## Question

Silylene and disilane combine by insertion in the gas phase above a silicon epitaxy wafer, SiH₂ + Si₂H₆ → Si₃H₈. Model their relative motion as classical motion in the isotropic potential

$$V(r)=-\frac{C_6}{r^6},\qquad C_6>0,$$

with $r$ the distance between the centres of mass, $\mu$ the reduced mass and $V=0$ at infinite separation. A pair is captured when its trajectory, coming from infinity, runs in to $r\to0$. Every captured pair is counted as reacted. The rate constant $k$ is defined by

$$\text{reactions per volume and time}=k\,n_{\mathrm{SiH_2}}\,n_{\mathrm{Si_2H_6}},$$

where $n$ is a number density. Electronic and steric factors are set to one.

(a) Derive $k(T)$ from impact parameters and centrifugal barriers.

(b) Derive $k(T)$ again from the phase-space flux through a sphere, without using centrifugal barriers.

(c) State what each route assumes.

(d) Evaluate $k$ at 800 K for an assumed coefficient $C_6$ = 400 eV Å⁶, with atomic masses 28.085 amu for Si and 1.008 amu for H.

**Result to be reached in (a) and (b):**

$$k(T)=2^{11/6}\,\Gamma\!\left(\tfrac23\right)\sqrt{\pi}\;\frac{C_6^{1/3}(k_BT)^{1/6}}{\mu^{1/2}}$$

## (a) First derivation: impact parameters and barriers

**Step 1. Count the collisions (2 marks).** Far from the target the relative velocity has the Maxwell distribution

$$M(v)=\left(\frac{\mu}{2\pi k_BT}\right)^{3/2}e^{-\mu v^2/2k_BT},$$

normalised by $\int_0^\infty 4\pi v^2M\,dv=1$. For one Si₂H₆ molecule and unit density of SiH₂, the number of approaches per unit time with relative speed in $dv$ and impact parameter in $db$ is

$$4\pi v^2M(v)\,dv\;\cdot\;v\;\cdot\;2\pi b\,db .$$

The rate constant is the integral of this expression over the captured pairs $(v,b)$.

**Step 2. Change to conserved quantities (2 marks).** Energy and squared angular momentum are

$$E=\tfrac12\mu v^2,\qquad \Lambda=L^2=\mu^2v^2b^2 .$$

Since $E$ does not depend on $b$, the Jacobian is the product of $\partial E/\partial v=\mu v$ and $\partial\Lambda/\partial b=2\mu^2v^2b$:

$$dE\,d\Lambda=2\mu^3v^3b\,dv\,db .$$

Hence $8\pi^2v^3b\,M\,dv\,db=(4\pi^2/\mu^3)\,M\,dE\,d\Lambda$, and

$$k=\frac{4\pi^2}{(2\pi\mu k_BT)^{3/2}}\iint_{\text{captured}}e^{-E/k_BT}\,dE\,d\Lambda .$$

**Step 3. Find the barrier (3 marks).** At fixed $\Lambda>0$ the radial motion takes place in the effective potential

$$U(r)=\frac{\Lambda}{2\mu r^2}-\frac{C_6}{r^6}.$$

Its derivative is

$$U'(r)=-\frac{\Lambda}{\mu r^3}+\frac{6C_6}{r^7},$$

which vanishes at the single radius given by $r_b^4=6\mu C_6/\Lambda$. It is positive for $r<r_b$ and negative for $r>r_b$, so $r_b$ is the maximum. At this radius $C_6/r_b^6=\Lambda/(6\mu r_b^2)$, and the barrier height is

$$B(\Lambda)=\frac{\Lambda}{2\mu r_b^2}-\frac{\Lambda}{6\mu r_b^2}=\frac{\Lambda}{3\mu r_b^2}
=\frac{\Lambda^{3/2}}{3\sqrt6\,\mu^{3/2}C_6^{1/2}} .$$

An incoming pair with $E>B$ keeps a nonzero radial momentum at every $r$ and is captured. A pair with $E<B$ turns back outside $r_b$. The cases $E=B$ and $\Lambda=0$ have zero weight in the double integral.

**Step 4. Integrate over energy first (1 mark).** For each $\Lambda$,

$$\int_{B(\Lambda)}^\infty e^{-E/k_BT}dE=k_BT\,e^{-B(\Lambda)/k_BT}.$$

With $4\pi^2/(2\pi)^{3/2}=\sqrt{2\pi}$ this gives

$$k=\frac{\sqrt{2\pi}}{\mu^{3/2}(k_BT)^{1/2}}\int_0^\infty e^{-a\Lambda^{3/2}}d\Lambda,
\qquad a=\frac{1}{3\sqrt6\,\mu^{3/2}C_6^{1/2}k_BT}.$$

**Step 5. Integrate over angular momentum (2 marks).** Put $t=a\Lambda^{3/2}$, so that $d\Lambda=\tfrac23a^{-2/3}t^{-1/3}dt$. Then

$$\int_0^\infty e^{-a\Lambda^{3/2}}d\Lambda=\tfrac23\,a^{-2/3}\int_0^\infty t^{-1/3}e^{-t}dt=\tfrac23\,\Gamma\!\left(\tfrac23\right)a^{-2/3}.$$

Because $(3\sqrt6)^{2/3}=54^{1/3}=3\cdot2^{1/3}$,

$$a^{-2/3}=3\cdot2^{1/3}\,\mu\,C_6^{1/3}(k_BT)^{2/3},$$

and the integral equals $2^{4/3}\,\Gamma(\tfrac23)\,\mu\,C_6^{1/3}(k_BT)^{2/3}$. Multiplication by the prefactor of Step 4 gives

$$k=\sqrt{2\pi}\;2^{4/3}\,\Gamma\!\left(\tfrac23\right)\frac{C_6^{1/3}(k_BT)^{1/6}}{\mu^{1/2}} .$$

Since $\tfrac12+\tfrac43=\tfrac{11}{6}$, this is the stated result.

## (b) Second derivation: the sphere of least flux

**Step 1. Phase-space density (1 mark).** For unit density of SiH₂ around one Si₂H₆, the density of relative positions and momenta far away is

$$f=\frac{e^{-E/k_BT}}{(2\pi\mu k_BT)^{3/2}},$$

whose integral over all momenta is one at infinite separation. By Liouville's theorem $f$ is constant along a trajectory. Since $E$ is also constant, the same expression holds at finite $r$ on every trajectory that arrives from infinity.

**Step 2. Inward flux at fixed energy (3 marks).** On a sphere of radius $r$ the momentum has magnitude $p$ with

$$p^2=2\mu\left(E+\frac{C_6}{r^6}\right).$$

Let $\theta$ be the angle between the momentum and the inward normal. The inward flux through the sphere is the integral of $f\,(p\cos\theta/\mu)$ over the area $4\pi r^2$ and over the momenta with $0\le\theta<\pi/2$. At fixed $r$, $p\,dp/\mu=dE$, so

$$\frac{p\cos\theta}{\mu}\,p^2\,dp\,d\Omega=p^2\cos\theta\,d\Omega\,dE .$$

The hemisphere gives $\int\cos\theta\,d\Omega=\pi$. The flux per unit energy, if all inward-moving states are filled with density $f$, is therefore

$$\Phi(E,r)=4\pi^2r^2p^2f=8\pi^2\mu\,f\,g(r),\qquad g(r)=Er^2+\frac{C_6}{r^4}.$$

**Step 3. Locate the least flux (2 marks).** For $E>0$,

$$g'(r)=2Er-\frac{4C_6}{r^5}$$

vanishes at $r_*^6=2C_6/E$. It is negative inside $r_*$ and positive outside, so $g$ has its minimum there. With $C_6/r_*^4=\tfrac12Er_*^2$,

$$g_*=\tfrac32Er_*^2=\tfrac32\,(2C_6)^{1/3}E^{2/3}.$$

**Step 4. Show that this flux is the capture rate (3 marks).** Every captured trajectory must cross the sphere $r_*$ inward. Conversely, take any inward crossing of this sphere with $\theta<\pi/2$. Its angular momentum satisfies

$$L^2=r_*^2p_*^2\sin^2\theta<r_*^2p_*^2=2\mu g_*,$$

where $p_*$ is the value of $p$ at $r_*$. At any radius on the same trajectory, the radial momentum $p_r$ obeys

$$p_r^2=2\mu\left(E+\frac{C_6}{r^6}\right)-\frac{L^2}{r^2}=\frac{2\mu g(r)-L^2}{r^2}\ge\frac{2\mu g_*-L^2}{r^2}>0 .$$

The trajectory has no turning point. It came from infinity, which justifies the use of $f$, and it continues to $r\to0$ without crossing the sphere again. Inward crossings of $r_*$ and captures therefore correspond one to one, and the capture rate per unit energy is $\Phi(E,r_*)$.

Where does the sphere of least flux lie, and how does it move with energy? The figure shows $g(r)$, to which the inward flux at fixed energy is proportional, for three energies at $T$ = 800 K and the assumed $C_6$ = 400 eV Å⁶. Each curve has a single minimum, which moves to smaller $r$ and larger $g_*$ as $E$ rises; for $E=k_BT$ it lies at 4.76 Å.

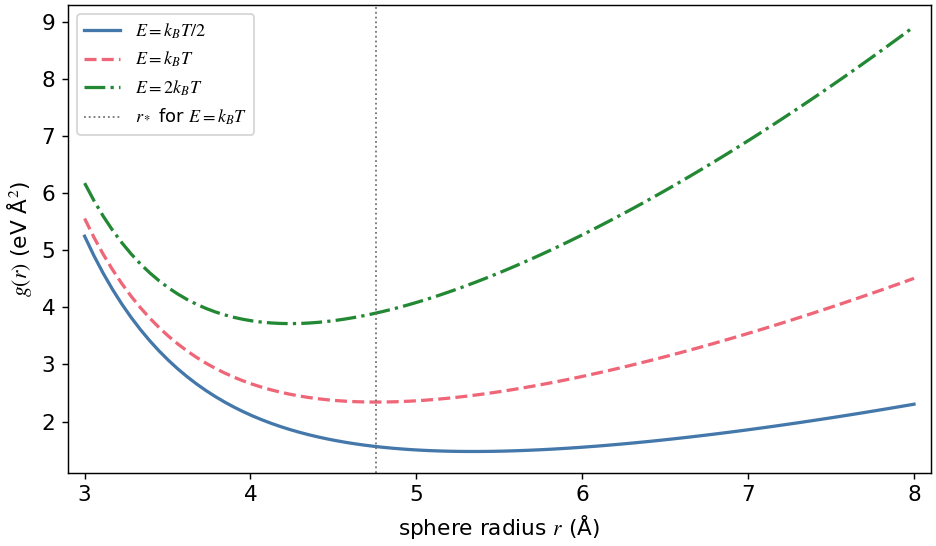

**Step 5. Integrate over energy (2 marks).** The rate constant is

$$k=\int_0^\infty\Phi(E,r_*)\,dE=\frac{8\pi^2\mu}{(2\pi\mu k_BT)^{3/2}}\cdot\tfrac32(2C_6)^{1/3}\int_0^\infty E^{2/3}e^{-E/k_BT}dE .$$

The last integral is $\Gamma(\tfrac53)(k_BT)^{5/3}$, and $\Gamma(\tfrac53)=\tfrac23\Gamma(\tfrac23)$. With $8\pi^2/(2\pi)^{3/2}=2\sqrt{2\pi}$,

$$k=2\sqrt{2\pi}\;2^{1/3}\,\Gamma\!\left(\tfrac23\right)\frac{C_6^{1/3}(k_BT)^{1/6}}{\mu^{1/2}} .$$

The powers of two add to $1+\tfrac12+\tfrac13=\tfrac{11}{6}$, which is again the stated result.

**Check between the routes.** In (a), capture at energy $E$ requires $B(\Lambda)<E$, or

$$\Lambda<(3\sqrt6)^{2/3}\mu\,C_6^{1/3}E^{2/3}=3\cdot2^{1/3}\mu\,C_6^{1/3}E^{2/3}.$$

In (b) the limit is $L^2<2\mu g_*$, whose right side is the same quantity. The routes thus agree at each energy before thermal averaging. Division of the limiting $\Lambda$ by $\mu^2v^2=2\mu E$ gives the squared capture radius, and the cross-section is

$$\sigma(E)=\frac{3\pi}{2}\left(\frac{2C_6}{E}\right)^{1/3}.$$

## (c) What each route assumes

**Both routes (2 marks)** use these premises:

- The relative motion is classical, on one potential $-C_6/r^6$ that depends on distance alone.
- The internal motion of the two molecules exchanges neither energy nor angular momentum with the relative motion before capture.
- The approaching reactants have the thermal distribution at temperature $T$.
- Each captured pair reacts. If instead a fraction $s$ reacts, independent of $E$ and $L$, each integrand is multiplied by $s$ and the rate constant becomes $sk$. Electronic and steric factors of this kind enter in that way.

**Route (a) (1 mark)** uses the Maxwell distribution at infinite separation and a uniform distribution of approaches over the area $2\pi b\,db$. It also uses conservation of $E$ and $L$, and the fact that $U(r)$ has a single maximum for each $L>0$. It needs no phase-space density at finite distance.

**Route (b) (1 mark)** uses Liouville's theorem to carry the thermal density from infinity to the sphere $r_*$. It uses the minimum of $g(r)$ at fixed energy, and conservation of $L$ to exclude turning points. It needs neither an impact parameter nor the height of a centrifugal barrier.

## (d) Value for the model pair

**Masses (1 mark).** The molecular masses are 30.10 amu for SiH₂ and 62.22 amu for Si₂H₆. The reduced mass is

$$\mu=\frac{m_{\mathrm{SiH_2}}\,m_{\mathrm{Si_2H_6}}}{m_{\mathrm{SiH_2}}+m_{\mathrm{Si_2H_6}}},$$

which equals 20.29 amu.

**Rate constant (2 marks).** Insertion into the result gives, at 800 K, a capture rate constant of 8.80 × 10⁻¹⁰ cm³ s⁻¹. This value belongs to the model with the assumed $C_6$. Because $k\propto C_6^{1/3}$, doubling the coefficient multiplies $k$ by 1.26.

**Length scale (1 mark).** For a pair with $E=k_BT$, the sphere of least flux has radius $r_*=(2C_6/k_BT)^{1/6}$, which is 4.76 Å.

**Temperature dependence (1 mark).** With the activation energy defined as $E_a=k_BT^2\,d\ln k/dT$, the factor $T^{1/6}$ gives

$$E_a=\tfrac16k_BT,$$

or 11.5 meV at 800 K. The cross-section falls as $E^{-1/3}$ while the relative speed rises as $E^{1/2}$, so their product rises as $E^{1/6}$, and the capture rate constant increases with temperature.